# Unfreezing the σ core in the N, T and V states of ethylene

## The two-orbital result

I treat the π bond of planar ethylene as two electrons in two real, normalised $2p$ orbitals $a$ and $b$, perpendicular to the molecular plane, with overlap $S$. The nuclei are fixed, and the orbitals are centred on the carbon atoms at $z=-R/2$ and $z=+R/2$. The Hamiltonian is spin-free, units are SI, and $e>0$. I keep the labels $g$ and $u$ of H₂, but here they mean even and odd under the reflection $z\to-z$, which exchanges $a$ and $b$:

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}}.$$

In a product of orbitals the first factor belongs to electron 1, and I omit the spin functions. With one electron in each orbital there is a triplet and a singlet:

$$T=\frac{ug-gu}{\sqrt2}=\frac{ab-ba}{\sqrt{2(1-S^2)}},\qquad V=\frac{gu+ug}{\sqrt2}=\frac{aa-bb}{\sqrt{2(1-S^2)}}.$$

So $T$ is purely covalent and $V$ purely ionic.

The π Hamiltonian is $H_\pi=h(1)+h(2)+e^2/4\pi\epsilon_0r_{12}$. The operator $h$ contains the kinetic energy, the attraction of the nuclei and the field of all the other electrons, which I call the σ core. Let $(ij|i'j')$ be the Coulomb repulsion between the densities on either side of the bar, with $J_{ij}=(ii|jj)$ and $K=K_{gu}=(gu|gu)>0$. The energies of $V$ and $T$ are $h_{gg}+h_{uu}+J_{gu}\pm K$, and therefore

$$E_V-E_T=2K_{gu}=\frac{(aa|aa)-(aa|bb)}{1-S^2}.\tag{1}$$

The even singlets $gg$ and $uu$ have diagonal energies $2h_{gg}+J_{gg}$ and $2h_{uu}+J_{uu}$ and are coupled by $K$. I put the zero of energy midway between the diagonal energies and call them $-D$ and $+D$, with $D>0$. The eigenstates are

$$N=c_g\,gg+c_u\,uu,\qquad Z=-c_u\,gg+c_g\,uu,$$

with $c_g=\cos\theta$, $c_u=-\sin\theta$, $\tan2\theta=K/D$ and $0<\theta<\pi/4$. Their energies are $E_N=-W$ and $E_Z=W$, where $W=\sqrt{D^2+K^2}$. With $\delta=J_{gu}-\tfrac12(J_{gg}+J_{uu})$, the other two states lie at $E_{V,T}=\delta\pm K$. I will need

$$\Delta=E_V-E_N=W+K+\delta,\qquad \Gamma=E_Z-E_V=W-K-\delta,\qquad k=\frac KW.$$

The π dipole operator is $\hat\mu=-e(z_1+z_2)$, restricted to the two-orbital space. Since $gu=(a^2-b^2)/2\sqrt{1-S^2}$ as a one-electron density, $\langle g|z|u\rangle=-R/2\sqrt{1-S^2}$. Both $gg$ and $uu$ then have the same matrix element with $V$,

$$\mu_0=\frac{eR}{\sqrt{2(1-S^2)}}.$$

Using $\sin2\theta=k$, I get the two transition moments

$$m=\langle N|\hat\mu|V\rangle=(c_g+c_u)\,\mu_0=\mu_0\sqrt{1-k},\qquad n=\langle Z|\hat\mu|V\rangle=\mu_0\sqrt{1+k}.\tag{2}$$

Correlation makes $c_u$ negative and reduces the $N\to V$ moment below the value $\mu_0$ of the single configuration $gg$. For $D\ll K$, Eq. (2) becomes $m\approx\mu_0D/(\sqrt{2}K)$, so $m$ vanishes as $D\to0$ at fixed $K$ and $\mu_0$.

## Where the frozen core enters

The assumption I examine is that the core is frozen. Each state was taken to be an antisymmetrised product of its two-electron function with one and the same closed-shell core function, built from orbitals orthogonal to $a$ and $b$. I used this three times.

1. In Eq. (1), the core energy and $h_{gg}+h_{uu}$ cancel because they are the same in $T$ and $V$.
2. The coefficients $c_g$ and $c_u$ come from a $2\times2$ problem in which $gg$ and $uu$ are coupled by $K$ and by nothing that passes through an excited core.
3. In Eq. (2), the π moment is multiplied by a core overlap of one, and the core's own dipole operator drops out because the π functions are orthogonal.

To find what a responsive core would couple to, I introduce the orthogonalised atomic orbitals $A=(g+u)/\sqrt2$ and $B=(g-u)/\sqrt2$. The three singlets can be chosen as

$$V=\frac{AA-BB}{\sqrt2},\qquad I=\frac{AA+BB}{\sqrt2}=\frac{gg+uu}{\sqrt2},\qquad C=\frac{AB+BA}{\sqrt2}=\frac{gg-uu}{\sqrt2}.$$

The matrix elements above give

$$\hat\mu V=\sqrt{2}\mu_0 I,\qquad \hat\mu I=\sqrt{2}\mu_0 V,\qquad \hat\mu C=0,\qquad \hat\mu T=0.\tag{3}$$

The last relation holds because $\hat\mu$ changes the reflection parity and the space contains no second triplet.

$T$ and $V$ have the same one-electron density, $g^2+u^2$, and both have zero mean dipole. Letting the core relax in the mean Coulomb field of each state would therefore shift them equally. They differ in the mean square dipole, which by Eq. (3) is zero in $T$ and $(\sqrt{2}\mu_0)^2$ in $V$. The correction I want is the response of the core to this fluctuating dipole, so the core has to be given a degree of freedom of its own.

## A core with one mode

I give the core one harmonic mode with the symmetry of $z$, excitation energy $\Omega$ and ladder operators $d$, $d^\dagger$. Its dipole operator and static polarisability are

$$\hat p=p_0(d+d^\dagger),\qquad \alpha=\frac{2p_0^2}{\Omega}.$$

I keep the Coulomb interaction of the π electrons with the transition charge density of this mode, and I leave out the corresponding exchange terms.

Let $v(\mathbf r)$ be the potential energy of a π electron in the field of that transition density. It is odd in $z$, so its diagonal elements in $g$ and $u$ vanish and one element, $\langle g|v|u\rangle$, remains. The same is true of $z$ itself. Within the two-orbital space $v(1)+v(2)$ is therefore a multiple of $\hat\mu$, without any multipole expansion. I write it as $\kappa p_0\hat\mu$, which defines $\kappa$. The Hamiltonian and the total dipole become

$$H=H_\pi+\Omega\,d^\dagger d+\lambda\,\hat\mu\,(d+d^\dagger),\qquad \hat M=\hat\mu+\hat p,\qquad \lambda=\kappa p_0.\tag{4}$$

The coupling term is $\kappa\hat\mu\hat p$, so the core feels an effective field $-\kappa\hat\mu$. Two combinations of the parameters will recur:

$$\eta=\kappa\alpha,\qquad E_p=\kappa^2\alpha\,\mu_0^2.$$

A static π dipole induces a core dipole $-\eta$ times its own size. The structures $AA$ and $BB$ have dipoles $\pm\sqrt{2}\mu_0$, so either of them, held fixed, is lowered by $\tfrac12\alpha\kappa^2(\sqrt{2}\mu_0)^2=E_p$. In these terms $\lambda^2\mu_0^2=E_p\Omega/2$.

The frozen core is the case $\alpha=0$, and I expand in $\alpha$ at fixed $\kappa$ and $\Omega$. Both $\lambda$ and $\hat p$ scale as $\sqrt\alpha$. To first order in $\alpha$ I therefore need the states to first order in $\lambda$ for the matrix element of $\hat p$, but to second order in $\lambda$ for that of $\hat\mu$. I assume $\Omega>\Delta>0$, which also gives $\Omega+\Gamma=\Omega-\Delta+2W>0$.

## First correction to the energies

Write $|X,\nu\rangle$ for the π state $X$ with $\nu$ core quanta. The coupling changes $\nu$ by one and reverses the π parity. It connects $|N,0\rangle$ to $|V,1\rangle$, which lies $\Omega+\Delta$ higher. It connects $|V,0\rangle$ to $|N,1\rangle$ and $|Z,1\rangle$, which lie $\Omega-\Delta$ and $\Omega+\Gamma$ higher. By Eq. (3) it annihilates $|T,0\rangle$, so the triplet keeps its energy and its covalent form at any coupling strength.

Second-order Rayleigh–Schrödinger theory, with $m^2$ and $n^2$ from Eq. (2), gives the shifts

$$\epsilon_N=-\frac{\lambda^2m^2}{\Omega+\Delta}=-\frac{E_p\Omega}{2}\,\frac{1-k}{\Omega+\Delta},$$

$$\epsilon_V=-\frac{\lambda^2m^2}{\Omega-\Delta}-\frac{\lambda^2n^2}{\Omega+\Gamma}=-\frac{E_p\Omega}{2}\left[\frac{1-k}{\Omega-\Delta}+\frac{1+k}{\Omega+\Gamma}\right].\tag{5}$$

With tildes marking the eigenstates and energies of Eq. (4), the splitting (1) becomes

$$\tilde E_V-\tilde E_T=2K_{gu}+\epsilon_V+O(\alpha^2).\tag{6}$$

Both terms in the bracket of Eq. (5) are positive, so the splitting shrinks for either sign of $\kappa$. The $N\to T$ energy rises by $|\epsilon_N|$. The $N\to V$ energy falls, because the first term of $\epsilon_V$ already exceeds $\epsilon_N$ in magnitude.

## First correction to the transition moment

I define the amplitudes

$$x_1=\frac{\lambda m}{\Omega+\Delta},\qquad x_2=\frac{\lambda m}{\Omega-\Delta},\qquad x_3=\frac{\lambda n}{\Omega+\Gamma},\qquad t=\frac{\lambda n\,x_1}{2W},$$

and require them to be small compared with one, $E_p$ to be small compared with $W$, and the shifts (5) to be small compared with $\Omega-\Delta$. Here $t$ is the second-order amplitude for the path $|N,0\rangle\to|V,1\rangle\to|Z,0\rangle$. The normalised states are

$$|\tilde N\rangle=\left(1-\tfrac12x_1^2\right)|N,0\rangle-x_1|V,1\rangle+t\,|Z,0\rangle+\dots,$$

$$|\tilde V\rangle=\left(1-\tfrac12x_2^2-\tfrac12x_3^2\right)|V,0\rangle-x_2|N,1\rangle-x_3|Z,1\rangle+\dots$$

The omitted second-order terms have two core quanta, and they first contribute to the moment at order $\alpha^2$. There is no counterpart of $t$ in $\tilde V$, because $V$ is the one odd singlet of the π space.

The core dipole connects components with the same π state and different $\nu$. Two such pairs contribute at first order in $\alpha$, and they give

$$\langle\tilde N|\hat p|\tilde V\rangle=-p_0(x_1+x_2)=-\eta\,\frac{\Omega^2}{\Omega^2-\Delta^2}\,m.$$

The π dipole connects components with the same $\nu$:

$$\langle\tilde N|\hat\mu|\tilde V\rangle=m\left[1-\tfrac12\left(x_1^2+x_2^2+x_3^2\right)\right]+t\,n+x_1(x_2m+x_3n).$$

The terms in $x_1^2$, $x_2^2$ and $x_1x_2$ combine into $-\tfrac12m(x_1-x_2)^2$. Since $x_1$ and $t$ are proportional to $m$, the whole expression contains $m$ as a factor. Adding the two parts, I find

$$\langle\tilde N|\hat M|\tilde V\rangle=\frac{(c_g+c_u)\,eR}{\sqrt{2(1-S^2)}}\left[1+\rho_1+\rho_2+\rho_3+O(\alpha^2)\right],\tag{7}$$

where $c_g$ and $c_u$ keep their frozen-core values and

$$\rho_1=-\eta\,\frac{\Omega^2}{\Omega^2-\Delta^2},\qquad \rho_2=\frac{E_p(1+k)}{4W}\,\frac{\Omega}{\Omega+\Delta},$$

$$\rho_3=\frac{E_p\Omega}{2}\left[\frac{1+k}{(\Omega+\Delta)(\Omega+\Gamma)}-\frac{1+k}{2(\Omega+\Gamma)^2}-\frac{2(1-k)\Delta^2}{(\Omega^2-\Delta^2)^2}\right].$$

The term $\rho_1$ is the dipole induced in the core at the transition frequency, and for $\kappa>0$ it opposes the π moment. The term $\rho_2=tn/m$ is the change of $c_g+c_u$. It is positive: the core stabilises the ionic structures, gives them more weight in the ground state, and so undoes part of the reduction by correlation. The term $\rho_3$ collects the loss of amplitude from the components with $\nu=0$ and the π moment between the components with $\nu=1$. Thus $\epsilon_V$ corrects the first use of the assumption, $\rho_2$ the second, and $\rho_1$ and $\rho_3$ the third.

I can check $\rho_1$ without perturbation theory. Equation (4) and $[d,d^\dagger]=1$ give

$$[H,[H,\hat p]]=\Omega^2(\hat p+\eta\hat\mu).$$

Between $\tilde N$ and $\tilde V$ the left side equals $\tilde\Delta^2\langle\tilde N|\hat p|\tilde V\rangle$, with $\tilde\Delta=\tilde E_V-\tilde E_N$. For $\tilde\Delta\ne\Omega$ it follows that

$$\langle\tilde N|\hat M|\tilde V\rangle=\left[1-\eta\,\frac{\Omega^2}{\Omega^2-\tilde\Delta^2}\right]\langle\tilde N|\hat\mu|\tilde V\rangle\tag{8}$$

at any coupling strength. To first order in $\alpha$ the bracket is $1+\rho_1$.

The state $\tilde V$ is no longer purely ionic. I measure its covalent content by projecting on $C$, the covalent singlet of the orthogonalised orbitals. The overlaps are $\langle C|N\rangle=n/(\sqrt{2}\mu_0)$ and $\langle C|Z\rangle=-m/(\sqrt{2}\mu_0)$, so the amplitude of $|C,1\rangle$ is $-(x_2n-x_3m)/(\sqrt{2}\mu_0)$. With $mn=\mu_0^2D/W$ and $\Delta+\Gamma=2W$, the covalent weight is

$$w_C=\frac{E_p\,\Omega\,D^2}{(\Omega-\Delta)^2(\Omega+\Gamma)^2}+O(\alpha^2).\tag{9}$$

## Two limits

**Fast core.** Let $\Omega\to\infty$ at fixed $\alpha$ and $\kappa$. Every denominator that involves a core quantum tends to $\Omega$, and the coupling reduces to an operator in the π space:

$$-\frac{\lambda^2\hat\mu^2}{\Omega}=-E_p\left(|V\rangle\langle V|+|I\rangle\langle I|\right).$$

This lowers the diagonal energies of $gg$ and $uu$ by $E_p/2$, reduces their coupling by $E_p/2$, lowers $V$ by $E_p$ and leaves $T$ alone. Apart from a common shift of $-E_p/2$, it amounts to the replacement

$$K\to K-\tfrac12E_p$$

at fixed $D$ and $\delta$. Equations (5), (7) and (9) agree with this: $\epsilon_V\to-E_p$, while $\rho_3$ and $w_C$ tend to zero. From Eq. (2), $\partial\ln m/\partial K=-(1+k)/2W$, and multiplying by $-E_p/2$ reproduces the limit of $\rho_2$. The relative correction to the moment becomes

$$\rho_1+\rho_2+\rho_3\to-\eta+\frac{E_p(1+k)}{4W}=-\eta\left[1-\frac{\kappa\mu_0^2(1+k)}{4W}\right].\tag{10}$$

A fast core can therefore be absorbed into an effective $K$ as far as the energies go. The moment needs the further factor $1-\eta$, which comes from the operator $\hat p$ and which the replacement of $K$ does not supply. For $0<\kappa\mu_0^2<4W/(1+k)$, changing $K$ alone raises the moment, whereas the full first-order correction lowers it.

**Degenerate $gg$ and $uu$.** At $D=0$ the state $N$ coincides with $C$. By Eq. (3) the coupling annihilates every $|C,\nu\rangle$, so these are eigenstates of the full Hamiltonian, and $\hat M|C,0\rangle=p_0|C,1\rangle$. The state $\tilde V$ lies in the space spanned by $V$ and $I$ with any number of quanta, which is orthogonal to $|C,1\rangle$. The transition moment at $D=0$ thus vanishes at any coupling strength, as it did for the frozen core.

## Size of the correction in a model of ethylene

All the parameters below are assumed, and the results belong to this model. For the π pair I take $R$ = 1.35 Å, $S$ = 0.25, $D$ = 6 eV, $K$ = 2.5 eV and $\delta=0$. For the core I assume $\Omega$ = 20 eV and a polarisability volume $\alpha/4\pi\epsilon_0$ = 0.4 Å³. I write $\kappa=1/4\pi\epsilon_0\ell^3$, the positive coupling constant of two parallel dipoles side by side at a distance $\ell$, and assume $\ell$ = 1.5 Å.

With the core frozen, $W$ = 6.50 eV, $\Delta$ = 9 eV and $\Gamma$ = 4 eV. The ground-state coefficients are $c_g$ = 0.981 and $c_u$ = −0.196. Correlation reduces the moment from $\mu_0$ = 4.74 debye to $m$ = 3.71 debye, a loss of 21.6%.

The core parameters give $\eta$ = 0.119 and $E_p$ = 0.492 eV. The expansion amplitudes are $x_1$ = 0.060, $x_2$ = 0.16, $x_3$ = 0.11 and $t$ = 0.012. Equation (5) lowers $N$ by 0.104 eV and $V$ by 0.559 eV. The three contributions to Eq. (7) are

| Term | Origin | Relative change of the moment (%) |
|---|---|---|
| $\rho_1$ | dipole induced in the core | -14.86 |
| $\rho_2$ | change of $c_g+c_u$ | 1.81 |
| $\rho_3$ | components with an excited core | -0.09 |
| sum | | -13.15 |

The induced dipole dominates, and $\rho_2$ gives back 12% of it.

To measure the higher orders, I diagonalise Eq. (4) in the basis of $gg$, $V$ and $uu$ with $\nu=0,\dots,5$. Cutting the basis at $\nu=3$ changes the moment by a relative amount below 1 × 10⁻⁵, and the eigenvectors satisfy Eq. (8) to the same accuracy.

| Quantity | Frozen core | First order in $\alpha$ | Diagonalisation |
|---|---|---|---|
| $N\to T$ energy (eV) | 4.000 | 4.104 | 4.107 |
| $N\to V$ energy (eV) | 9.000 | 8.546 | 8.553 |
| $V$–$T$ splitting (eV) | 5.000 | 4.441 | 4.446 |
| $N\to V$ moment (debye) | 3.715 | 3.226 | 3.233 |

In each row the remainder beyond first order is less than a tenth of the first-order correction. The covalent weight of $\tilde V$ is 0.51% from Eq. (9) and 0.45% from the diagonalisation. The oscillator strength, defined as $f=2m_e\tilde\Delta\,|\langle\tilde N|\hat M|\tilde V\rangle|^2/3\hbar^2e^2$ with $m_e$ the electron mass, falls from 0.471 for the frozen core to 0.339 for the diagonalised model.

I can also test an effective $K$ at this finite $\Omega$. For $\delta=0$ the frozen-core formulas make $K$ half the difference and $W$ half the sum of the $N\to V$ and $N\to T$ energies. Fitting them to the diagonalised energies gives $K$ = 2.22 eV and $W$ = 6.33 eV. Equation (2) then predicts 3.81 debye, above the frozen-core moment, while the moment of the coupled model lies below it. The fit reproduces both excitation energies and moves the transition moment in the wrong direction.

The plot below shows the $N\to V$ moment against the polarisability volume of the core, with $\Omega$ = 20 eV, $\ell$ = 1.5 Å and the π parameters held fixed. The diagonalised moment falls almost linearly from the frozen-core value, and Eq. (7) follows it closely. The moment from Eq. (2), with $K$ and $W$ refitted to the diagonalised energies at each $\alpha$, rises instead, because it lacks the dipole induced in the core.

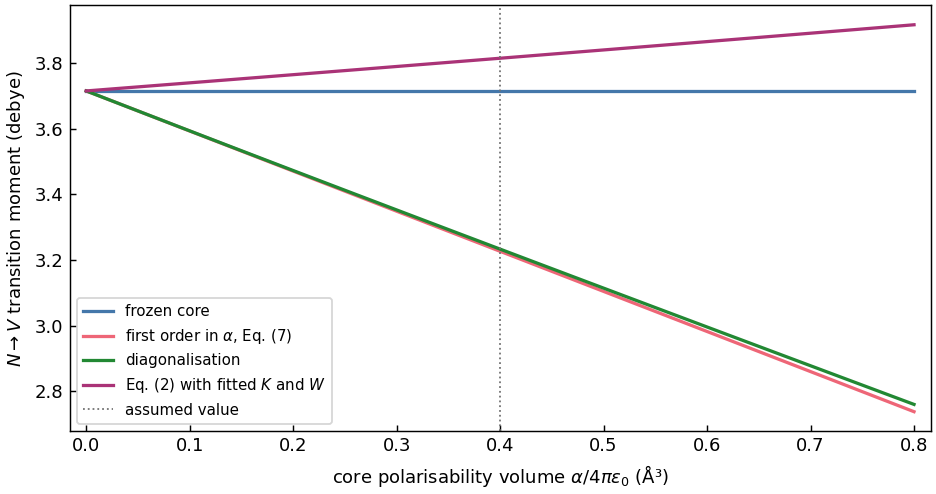

The dependence on the assumed $\Omega$, at fixed $\alpha$ and $\kappa$, follows from Eqs. (5), (7) and (10). I take two more assumed values and the fast-core limit:

| $\Omega$ (eV) | Change of the splitting (eV) | Change of the moment (%) |
|---|---|---|
| 15 | -0.647 | -18.2 |
| 20 | -0.559 | -13.2 |
| 40 | -0.504 | -10.1 |
| $\infty$ | -0.492 | -9.2 |

Both corrections keep their sign through the table and grow in magnitude as $\Omega$ comes down towards $\Delta$. The sign of the moment correction does depend on the assumed sign of $\kappa$. Reversing $\kappa$ reverses $\rho_1$ and leaves $\rho_2$, $\rho_3$ and the energies unchanged, so at $\Omega$ = 20 eV the moment would rise by 16.6%.

Equations (6), (7) and (9) are expansions to first order in $\alpha$ for fixed nuclei, two fixed π orbitals and one harmonic core mode coupled through its Coulomb field. I derived them assuming $\Omega>\Delta>0$, small amplitudes $x_1$, $x_2$, $x_3$ and $t$, $E_p$ small compared with $W$, and level shifts small compared with $\Omega-\Delta$. With the assumed parameters and $\kappa>0$, the triplet stays purely covalent and $V$ stays ionic to within one per cent. The splitting $2K_{gu}$ drops by 11.2% and the $N\to V$ moment by 13.2%. The core removes 0.49 debye from the moment, in addition to the 1.02 debye removed by correlation within the π pair.